# Platt's perimeter model of cata-condensed spectra

## Premises

A cata-condensed hydrocarbon is built here from $n\ge 1$ regular hexagons in a plane. Each new hexagon is fused along a single bond, so that every carbon lies on the perimeter. The first hexagon brings six carbons and each further one brings four, giving $N=4n+2$ in all. The results below hold under four premises.

1. Each carbon supplies one π electron. The perimeter consists of $N$ bonds of length $d$, so its length is $L=Nd$.
2. The electrons, of mass $m$ and charge $-e$, move along the perimeter at a constant potential energy, taken as zero. Bonds that cross the interior are left out of the Hamiltonian.
3. Two electrons repel with an energy that is a function of their separation along the perimeter. This repulsion is treated to first order.
4. Light acts through the electric dipole operator, with the nuclei fixed.

Let $s$ be the arc length, $\theta=2\pi s/L$ and $R=L/2\pi$. The point of the perimeter at $\theta$ has position $\mathbf r(\theta)$ in the plane. Carbon $j=0,\dots,N-1$ sits at $\theta_j=2\pi j/N$, with position $\mathbf r_j$.

## Step 1. The orbitals

> **Predict.** Which condition quantises the motion on a loop, and how many orbitals share each energy?

The equation $-(\hbar^2/2m)\,\psi''(s)=E\psi(s)$ is solved by $e^{i\kappa s}$ with $E=\hbar^2\kappa^2/2m$. The wavefunction must return to its value after one circuit, so $\kappa L=2\pi q$ with integer $q$. Hence

$$\psi_q=\frac{e^{iq\theta}}{\sqrt L},\qquad E_q=\frac{q^2h^2}{2mL^2},\qquad q=0,\pm1,\pm2,\dots \tag{1}$$

The integer $q$ is the ring quantum number. The level $q=0$ has one orbital, and each higher level has two, one for each sense of circulation.

## Step 2. The lowest excitation

> **Predict.** Where does the filling stop, and in how many ways can one electron cross the gap?

The orbitals $q=-n,\dots,n$ number $2n+1$ and hold $4n+2$ electrons. The ground state $|G\rangle$ is therefore a closed shell, with total ring quantum number $Q=\sum q=0$. The cheapest excitation takes one electron from $|q|=n$ to $|q'|=n+1$ and costs

$$\Delta=\frac{[(n+1)^2-n^2]\,h^2}{2mL^2}=\frac{(2n+1)h^2}{2mL^2}. \tag{2}$$

Two starting orbitals and two final orbitals give four excitations, each with $Q=q'-q$.

| From $q$ | To $q'$ | $Q$ | Name of pair |
|---|---|---|---|
| $n$ | $n+1$ | $+1$ | B |
| $-n$ | $-(n+1)$ | $-1$ | B |
| $-n$ | $n+1$ | $+(2n+1)$ | L |
| $n$ | $-(n+1)$ | $-(2n+1)$ | L |

Each excitation yields one singlet and one triplet. The dipole operator does not act on spin, so it connects the singlet ground state to singlets. These are

$$|Q\rangle=\frac{\Phi_\uparrow+\Phi_\downarrow}{\sqrt2},\qquad \Phi_\sigma=\hat c^\dagger_{q'\sigma}\hat c_{q\sigma}|G\rangle,$$

where $\hat c_{q\sigma}$ removes and $\hat c^\dagger_{q\sigma}$ creates an electron of spin $\sigma$ in orbital $q$. Without repulsion, all four singlets lie at $\Delta$.

## Step 3. Repulsion separates the pairs

> **Predict.** Can the repulsion mix states of different $Q$?

By premise 3 the repulsion is an even, periodic function of $\theta_1-\theta_2$, with Fourier series

$$v(\theta_1-\theta_2)=\sum_k v_k\,e^{ik\theta_1}e^{-ik\theta_2},\qquad v_{-k}=v_k. \tag{3}$$

Term $k$ raises one electron's ring quantum number by $k$ and lowers the other's by $k$, so $Q$ is conserved. The four singlets have different $Q$ and do not mix. Their first-order shifts are therefore expectation values.

From (3), the Coulomb integral of any two orbitals $p$ and $q$ is $v_0$, and their exchange integral is $v_{p-q}$. By the Slater–Condon rules, each electron pair in a determinant contributes $v_0$, and each pair of equal spin contributes a further $-v_{p-q}$. Excitation leaves the number of pairs unchanged, so $v_0$ cancels from the excitation energy.

> **Predict.** Which exchange terms are lost, and which are gained?

There are three contributions.

- The electron leaving $q=\pm n$ had $2n$ partners of equal spin, whose ring quantum numbers differed from its own by $1,\dots,2n$. Removing it changes the energy by $+\sum_{k=1}^{2n}v_k$.
- Its new orbital differs from the originally filled ones by $1,\dots,2n+1$, but the one at difference $|Q|$ is now empty. The change is $-\sum_{k=1}^{2n+1}v_k+v_Q$.
- One term of (3) turns $\Phi_\downarrow$ into $\Phi_\uparrow$ by returning the down-spin electron to $q$ while lifting the up-spin electron to $q'$. Its matrix element is $+v_Q$, which adds $v_Q$ to the energy of the singlet sum.

The two sums cancel except for $-v_{2n+1}$, leaving the excitation energy $\Delta-v_{2n+1}+2v_Q$. For the two pairs,

$$E_{\mathrm B}=\Delta+2v_1-v_{2n+1},\qquad E_{\mathrm L}=\Delta+v_{2n+1},$$

$$E_{\mathrm B}-E_{\mathrm L}=2\,(v_1-v_{2n+1}). \tag{4}$$

## Step 4. Which pair lies lower?

> **Predict.** Does a Coulomb-like repulsion have a larger Fourier coefficient at $k=1$ or at $k=2n+1$?

Take as the model's repulsion the Coulomb energy across a chord of a circle of circumference $L$, softened by an assumed length $b>0$:

$$v(\theta)=\frac{e^2}{4\pi\varepsilon_0\sqrt{b^2+4R^2\sin^2(\theta/2)}}.$$

Define $\rho$ by $(1-\rho)/\sqrt\rho=b/R$. The solution is $\sqrt\rho=(\sqrt{b^2+4R^2}-b)/2R$, which lies between 0 and 1. Since $|1-\rho e^{i\theta}|^2=(1-\rho)^2+4\rho\sin^2(\theta/2)$,

$$v(\theta)=\frac{e^2\sqrt\rho}{4\pi\varepsilon_0R}\,(1-\rho e^{i\theta})^{-1/2}(1-\rho e^{-i\theta})^{-1/2}.$$

The binomial series is $(1-z)^{-1/2}=\sum_{l\ge0}g_lz^l$, with $g_l=4^{-l}\binom{2l}{l}$. Multiplying the two series and collecting $e^{ik\theta}$ gives, for $k\ge0$,

$$v_k=\frac{e^2\sqrt\rho}{4\pi\varepsilon_0R}\sum_{l=0}^\infty g_l\,g_{l+k}\,\rho^{2l+k}. \tag{5}$$

Every term is positive. Because $\rho<1$ and $g_{l+1}/g_l=(2l+1)/(2l+2)<1$, every term shrinks when $k$ rises by one. Thus $v_1>v_{2n+1}$, and by (4) **the L pair lies below the B pair**.

## Step 5. The selection rule

> **Predict.** Which Fourier component of the perimeter's shape connects $|G\rangle$ to $|Q\rangle$?

The dipole operator is $\hat{\boldsymbol\mu}=-e\sum_i\mathbf r(\theta_i)$, summed over electrons. Each $\Phi_\sigma$ differs from $|G\rangle$ in one spin orbital, so each contributes $-e\langle\psi_{q'}|\mathbf r|\psi_q\rangle$. With (1),

$$\langle Q|\hat{\boldsymbol\mu}|G\rangle=-\sqrt2\,e\,\frac1{2\pi}\int_0^{2\pi}\mathbf r(\theta)\,e^{-iQ\theta}\,d\theta.$$

The states $|Q\rangle$ and $|{-Q}\rangle$ are degenerate, so we may choose standing waves as the basis of each pair. For $Q>0$ and a reference angle $\theta_0$, define

$$|a\rangle=\frac{e^{-iQ\theta_0}|Q\rangle+e^{iQ\theta_0}|{-Q}\rangle}{\sqrt2},\qquad |b\rangle=\frac{e^{-iQ\theta_0}|Q\rangle-e^{iQ\theta_0}|{-Q}\rangle}{i\sqrt2}.$$

The exponentials then combine into a cosine and a sine:

$$\boldsymbol\mu_a=-\frac e\pi\int_0^{2\pi}\mathbf r\cos[Q(\theta-\theta_0)]\,d\theta,\qquad \boldsymbol\mu_b=-\frac e\pi\int_0^{2\pi}\mathbf r\sin[Q(\theta-\theta_0)]\,d\theta. \tag{6}$$

The labels follow two conventions.

- For the L pair take $\theta_0=0$. The cosine of $\mathrm L_a$ then has its nodes at bond midpoints, and the sine of $\mathrm L_b$ has its nodes at the atoms.
- For the B pair of a perimeter with a mirror line, call that line the $y$ axis and put $\theta_0$ where the perimeter crosses it. Then $y$ is even and $x$ is odd in $\theta-\theta_0$, so $\mathrm B_a$ is polarised along $y$ and $\mathrm B_b$ along $x$.

On a circle, $\mathbf r=R(\cos\theta,\sin\theta)$ consists of the first harmonic alone. By orthogonality, (6) has magnitude $eR$ for $Q=1$ and vanishes for $Q=2n+1\ge3$. **On a circle, $\mathrm B_a$ and $\mathrm B_b$ are allowed, and $\mathrm L_a$ and $\mathrm L_b$ are forbidden.**

## Step 6. A perimeter with corners

> **Predict.** The carbon skeleton is a polygon. Do both L states stay forbidden?

Between atoms, $\mathbf r$ is linear in $\theta$. Hence $\mathbf r(\theta)=\sum_j\mathbf r_j\Lambda(\theta-\theta_j)$, where $\Lambda$ is a periodically repeated triangle of height 1 that falls to zero at $\pm\delta$, with $\delta=2\pi/N$. Because $\Lambda$ is even, each triangle contributes to (6) the cosine or sine at its centre, multiplied by

$$\frac2\pi\int_0^\delta\Big(1-\frac\theta\delta\Big)\cos Q\theta\,d\theta=\frac{2(1-\cos Q\delta)}{\pi Q^2\delta}=\frac{2w_Q}N,\qquad w_Q=\left[\frac{\sin(\pi Q/N)}{\pi Q/N}\right]^2.$$

Therefore

$$\boldsymbol\mu_a=-\frac{2e\,w_Q}{N}\sum_j\mathbf r_j\cos[Q(\theta_j-\theta_0)], \tag{7}$$

and $\boldsymbol\mu_b$ is the same with a sine. For the L pair, $Q=N/2$, so $Q\theta_j=\pi j$ and $w_Q=4/\pi^2$. The sine vanishes at every atom and the cosine alternates in sign:

$$\boldsymbol\mu(\mathrm L_b)=0,\qquad \boldsymbol\mu(\mathrm L_a)=-\frac{8e}{\pi^2N}\sum_j(-1)^j\,\mathbf r_j. \tag{8}$$

Thus $\mathrm L_b$ stays forbidden, while $\mathrm L_a$ acquires a moment if the even and odd carbons have different centroids.

## Numerical illustration: anthracene against phenanthrene

Model anthracene as three hexagons in a straight row and phenanthrene as three in a bent row. Both have $n=3$ and $N=14$. Take an assumed bond length $d$ of 1.4 Å and an assumed softening length $b$ of 1.5 Å. The numbers that follow belong to this model.

> **Predict.** Will the two isomers differ in their energies, their transition moments, or both?

Equations (2), (4) and (5) contain the perimeter's length but not its shape, so the energies coincide. With $L$ = 19.6 Å, equation (2) gives $\Delta$ = 2.74 eV. With $\rho$ = 0.621, equation (5) gives $v_1$ = 1.35 eV and $v_7$ = 0.0340 eV. By (4), the L pair lies 2.63 eV below the B pair.

The B pair lies above the L pair whatever softening length is assumed, as the plot of $E_{\mathrm B}$ and $E_{\mathrm L}$ against $b$ shows for $n=3$ and $d$ = 1.4 Å. Both energies fall towards $\Delta$ as $b$ grows, but $E_{\mathrm L}=\Delta+v_7$ approaches it much sooner. Near the assumed $b$ = 1.5 Å, the L pair is therefore almost unshifted, while the energy of the B pair, and with it the splitting, depends strongly on $b$.

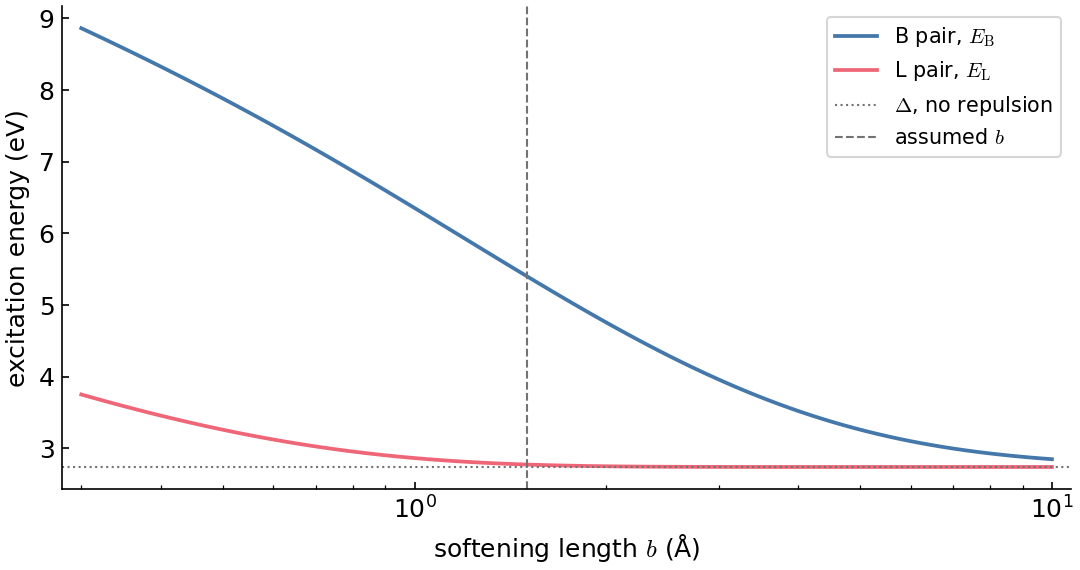

The moments require the coordinates, listed in order around the perimeter with $x$ along the long axis.

| Coordinate | Unit | Values for $j=0,\dots,13$ |
|---|---|---|
| Anthracene $x_j$ | $\sqrt3\,d/2$ | 0, −1, −2, −3, −3, −2, −1, 0, 1, 2, 3, 3, 2, 1 |
| Anthracene $y_j$ | $d/2$ | 2, 1, 2, 1, −1, −2, −1, −2, −1, −2, −1, 1, 2, 1 |
| Phenanthrene $x_j$ | $d/2$ | 1, 2, 4, 5, 4, 2, 1, −1, −2, −4, −5, −4, −2, −1 |
| Phenanthrene $y_j$ | $\sqrt3\,d/2$ | −1, 0, 0, 1, 2, 2, 1, 1, 2, 2, 1, 0, 0, −1 |

The $y$ axis passes through atom 0 in anthracene, so its B pair has $\theta_0=0$. In phenanthrene it bisects the bond between atoms 13 and 0, so $\theta_0=-\pi/14$.

> **Predict.** Form the alternating sum in (8) for each isomer. Along which axis is $\mathrm L_a$ polarised?

The sum is $(0,2d)$ for anthracene and $(d,0)$ for phenanthrene. Equations (4), (7) and (8) give the following energies and moments.

| State | Energy in both (eV) | Anthracene $\lvert\boldsymbol\mu\rvert/e$ (Å) | Phenanthrene $\lvert\boldsymbol\mu\rvert/e$ (Å) |
|---|---|---|---|
| $\mathrm B_b$ | 5.40 | 3.35, along $x$ | 2.98, along $x$ |
| $\mathrm B_a$ | 5.40 | 1.33, along $y$ | 1.49, along $y$ |
| $\mathrm L_a$ | 2.77 | 0.162, along $y$ | 0.0811, along $x$ |
| $\mathrm L_b$ | 2.77 | 0 | 0 |

Of the sum of $|\boldsymbol\mu|^2$ over the four states, the L pair carries 0.20 % in anthracene and 0.059 % in phenanthrene. Bending the row lowers the ratio of the squared moments of $\mathrm B_b$ and $\mathrm B_a$ from 6.40 to 3.98. It also turns the $\mathrm L_a$ moment from the short axis to the long axis and divides its square by four.